\textbf{Student.} I have an energy and a frequency for a model of the ions in liquid sodium, and I am to extract the ionic charge, the density and the coupling strength. How can two numbers give three?

\textbf{Lecturer.} At a known temperature the third follows from the first two. What are the data?

\textbf{Student.} They are made for the exercise and rounded. The ion mass is $M=22.99$ amu and the temperature is $T=370$ K, both taken as free of error. The mean potential energy per ion, background included, and the vibration frequency of a single displaced ion are
\begin{equation}
u=(-6.05\pm0.06)\ \mathrm{eV},\qquad f=(3.92\pm0.08)\ \mathrm{THz},
\label{eq:data}
\end{equation}
with independent errors quoted as standard deviations.

\textbf{Lecturer.} Take a one-component plasma: classical point ions of charge $q=Ze$ and number density $n$ in a rigid, uniform, neutralising background. Leave $Z$ and $n$ unknown. We use Gaussian units, with $e^2=14.40$ eV\,\AA{} and Boltzmann's constant $k$. Give each ion a sphere of background carrying the charge $-q$. Its radius and the coupling parameter are
\begin{equation}
a=\left(\frac{3}{4\pi n}\right)^{1/3},\qquad \Gamma=\frac{q^2}{a\,kT}.
\end{equation}

\textbf{Student.} Equal spheres cannot fill space without overlapping. Why may I forget the neighbours?

\textbf{Lecturer.} By Gauss's law a neutral sphere with its ion at the centre has no field outside, so separate spheres of this kind do not interact. Adding their energies at the full density, even with displaced ions, is the premise of the ion-sphere model. We also hold each sphere fixed and confine its ion to it. Our inferences rest on these premises.

At a distance $r\le a$ from the centre the background has the radial field $-qr/a^3$. Integrating inward from the surface potential $-q/a$ gives
\begin{equation}
\phi(r)=-\frac{3q}{2a}+\frac{qr^2}{2a^3}.
\end{equation}

\textbf{Student.} Then a central ion has the energy $-3q^2/(2a)$, and we are done.

\textbf{Lecturer.} The background also repels itself. Build it from shells, each brought up to the charge $Q(r)=-qr^3/a^3$ already present:
\begin{equation}
W_{\mathrm{self}}=\int_0^a\frac{Q}{r}\,\frac{dQ}{dr}\,dr=\frac{3q^2}{5a}.
\end{equation}
The energy of the sphere with its ion, $W=q\phi+W_{\mathrm{self}}$, is therefore
\begin{equation}
W(r)=-\frac{9}{10}E+\frac12\kappa r^2,\qquad E=\frac{q^2}{a},\qquad \kappa=\frac{q^2}{a^3}.
\label{eq:well}
\end{equation}
For $N$ ions at their centres the total energy $U$ obeys $U/(NkT)=-\frac{9}{10}\Gamma$. A displaced ion feels the force $-\kappa r$ and oscillates with
\begin{equation}
(2\pi f)^2=\frac{\kappa}{M}=\frac{\omega_p^2}{3},\qquad \omega_p^2=\frac{4\pi nq^2}{M}.
\label{eq:freq}
\end{equation}

\textbf{Student.} I distrust that third. Shouldn't a plasma oscillate at $\omega_p$?

\textbf{Lecturer.} Shift all the ions of a slab by $\xi$ along its normal. The surface charges $\pm nq\xi$ produce a restoring field $4\pi nq\xi$, which gives $\omega_p$. One ion shifted by $\xi$ inside its sphere meets the field $q\xi/a^3=4\pi nq\xi/3$, which gives $\omega_p/\sqrt3$. Your datum describes this second motion.

\textbf{Student.} But at temperature $T$ the ion does not sit at the centre, so $u$ cannot be $-\frac{9}{10}E$.

\textbf{Lecturer.} Then average it. With $x=r/a$ the Boltzmann weight is $x^2\exp(-\Gamma x^2/2)$ on $0\le x\le1$, and one integration by parts yields
\begin{equation}
u=-\frac{9}{10}E+\left(\frac32-\Delta\right)kT,\qquad
\Delta=\frac{\exp(-\Gamma/2)}{2\int_0^1x^2\exp(-\Gamma x^2/2)\,dx}.
\label{eq:mean}
\end{equation}
Drop the boundary term $\Delta$ for now and check it afterwards. Each datum then fixes one constant of the well:
\begin{equation}
\begin{aligned}
E&=\frac{10}{9}\left(\frac32kT-u\right)=6.78\ \mathrm{eV},\\
\kappa&=M(2\pi f)^2=1.45\ \mathrm{eV}/\text{\AA}^2.
\end{aligned}
\label{eq:constants}
\end{equation}
Since $E/\kappa=a^2$ and $Ea=q^2$, these two constants give
\begin{equation}
a=\left(\frac{E}{\kappa}\right)^{1/2},\qquad
Z=\frac1e\left(\frac{E^3}{\kappa}\right)^{1/4},\qquad
\Gamma=\frac{E}{kT}.
\label{eq:inverse}
\end{equation}

\textbf{Student.} I get $a=2.165$ \AA, hence $n=23.5$ nm$^{-3}$, with $Z=1.009$ and $\Gamma=212.5$. At this coupling $\Delta=8.9 \times 10^{-44}$, negligible beside $3/2$. But could I have skipped the energy and used the mean square displacement instead?

\textbf{Lecturer.} With $\Delta$ dropped, $\frac12\kappa\langle r^2\rangle=\frac32kT$, so $\langle r^2\rangle=3kT/\kappa$. That determines $\kappa$ again, and $\kappa$ fixes the product $Z^2n$ without separating its factors. The energy supplies the independent combination $Z^2n^{1/3}$.

\textbf{Student.} Now the errors. How many of my digits mean anything?

\textbf{Lecturer.} Work to first order in the errors $\sigma_u$ and $\sigma_f$ of Eq.~\eqref{eq:data}, and write $s_X$ for the relative standard deviation of a quantity $X$. Equation~\eqref{eq:constants} gives $\delta E=-\frac{10}{9}\delta u$ and $\delta\ln\kappa=2\,\delta\ln f$, and the two independent errors are
\begin{equation}
s_E=\frac{\sigma_u}{\frac32kT-u}=0.98\,\%,\qquad
s_f=\frac{\sigma_f}{f}=2.04\,\%.
\end{equation}
Take logarithms in Eq.~\eqref{eq:inverse} and differentiate:
\begin{equation}
\delta\ln a=\frac12\,\delta\ln E-\delta\ln f,\qquad
\delta\ln Z=\frac34\,\delta\ln E-\frac12\,\delta\ln f.
\label{eq:linear}
\end{equation}
Also $\delta\ln n=-3\,\delta\ln a$ and $\delta\ln\Gamma=\delta\ln E$. On squaring and averaging, the cross terms vanish by independence:
\begin{equation}
s_a^2=\frac14s_E^2+s_f^2,\qquad s_Z^2=\frac{9}{16}s_E^2+\frac14s_f^2,\qquad s_n=3s_a,\qquad s_\Gamma=s_E.
\end{equation}
The parameters of the model are thus
\begin{equation}
\begin{aligned}
Z&=1.009\pm0.013, & a&=(2.165\pm0.045)\ \text{\AA},\\
\Gamma&=212.5\pm2.1, & n&=(23.5\pm1.5)\ \mathrm{nm}^{-3}.
\end{aligned}
\end{equation}
The density has the largest relative error. The frequency supplies $95\,\%$ of its variance, so that is the datum to improve.

\textbf{Student.} Something is wrong. Since $\Gamma\propto Z^2/a$, I find a relative error $(4s_Z^2+s_a^2)^{1/2}=3.28\,\%$, and you claim $0.98\,\%$.

\textbf{Lecturer.} You treated $Z$ and $a$ as independent, but they come from the same data. Multiply the two relations in Eq.~\eqref{eq:linear} and average:
\begin{equation}
C=\langle\delta\ln Z\;\delta\ln a\rangle=\frac38s_E^2+\frac12s_f^2.
\end{equation}
Their correlation coefficient is $C/(s_Zs_a)=0.93$. With the covariance restored,
\begin{equation}
s_\Gamma^2=4s_Z^2+s_a^2-4C=s_E^2.
\end{equation}
A frequency that is too high lowers $Z^2$ and $a$ by the same factor and leaves their ratio unchanged.

\textbf{Student.} So had I mistaken $2\pi f$ for $\omega_p$, the coupling would not have warned me?

\textbf{Lecturer.} It would have been the same. You would have divided $\kappa$ by three, multiplying $a$ by $\sqrt3$ and $Z$ by $3^{1/4}$. The warning would have been the charge, $Z=1.33$.

\textbf{Student.} Still, we fitted two parameters to two numbers. That fit would succeed even if the coefficient $9/10$ were wrong.

\textbf{Lecturer.} It would, so a test needs a further input. Replace $9/10$ in Eq.~\eqref{eq:mean} by an unknown $c$, keeping Eq.~\eqref{eq:freq} and the thermal term. The inferred $E$ then scales as $1/c$, and the inferred charge as $c^{-3/4}$. Now require the ions to be Na$^+$, with unit charge. In terms of the $Z$ found above, this fixes
\begin{equation}
c=\frac{9}{10}Z^{4/3},\qquad s_c=\frac43s_Z,\qquad c=0.911\pm0.015.
\end{equation}
The ion-sphere coefficient $\frac32-\frac35=\frac{9}{10}$ lies within one standard deviation of the value these data give for singly charged ions.

Compare the inferred charge with the unit charge of Na$^+$ as the coefficient $c$ varies, with $u$, $f$, $M$ and $T$ held at their given values. The central curve falls as $c^{-3/4}$ and crosses $Z=1$ at $c=0.911$, and the outer curves lie one standard deviation, $1.3\,\%$, above and below it. At the ion-sphere value $c=9/10$ the data give $Z=1.009$, and unit charge falls between the outer curves.

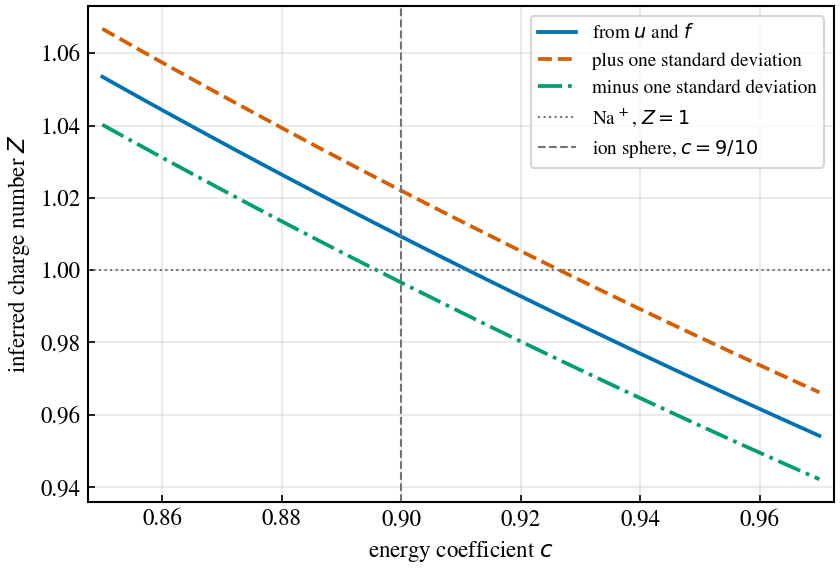

